# Choosing a temperature for a singlet pair

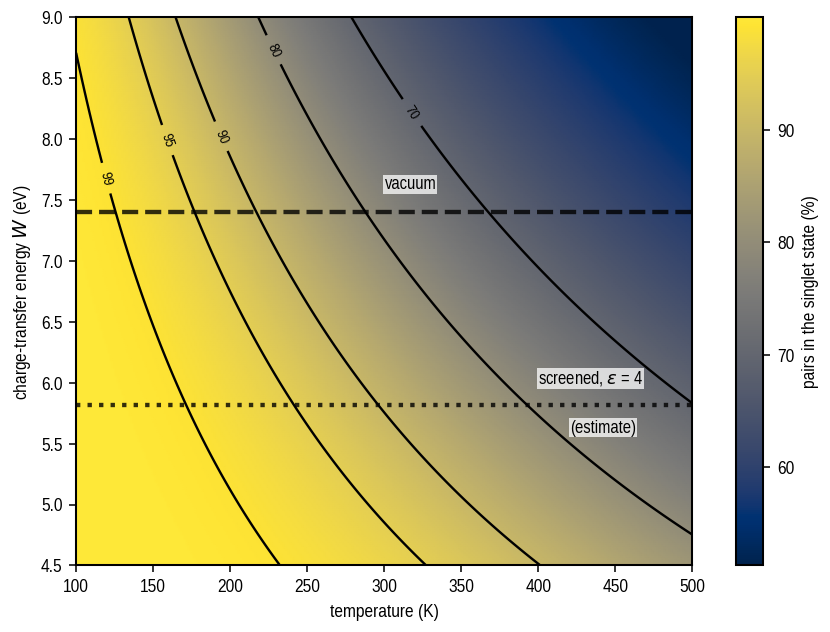

Two SiH$_3$ groups, 0.5 nm apart, carry one unpaired electron each. Moving one electron onto the other's site costs $W$. A surrounding dielectric lowers this cost, which strengthens the virtual transfer that stabilizes the singlet. The map comes from a two-orbital model with hopping and exchange held fixed; the dotted line is a rough estimate for a solid.

Suppose a device needs 90% of its pairs in the singlet state at 300 K. Go up from 300 K to the curve marked 90: its height is the largest $W$ you can accept. Compare it with the dotted line, and you will see that this screening leaves no safety margin.

Now demand 99%. That curve leaves the bottom of the map well before 300 K, so no $W$ drawn here suffices, and the pair must be cooled. By how much? With the singlet lower by $G$ and three triplet states competing, a singlet fraction $p$ requires

$$\frac{G}{k_BT}=\ln\frac{3p}{1-p}.$$

This is 3.30 for 90% and 5.69 for 99%. At fixed $W$, $G$ is fixed too, so the absolute temperature must fall to $3.30/5.69=0.58$ of its former value. Test this along either horizontal line: the same factor links the two crossings, whatever the material's $W$.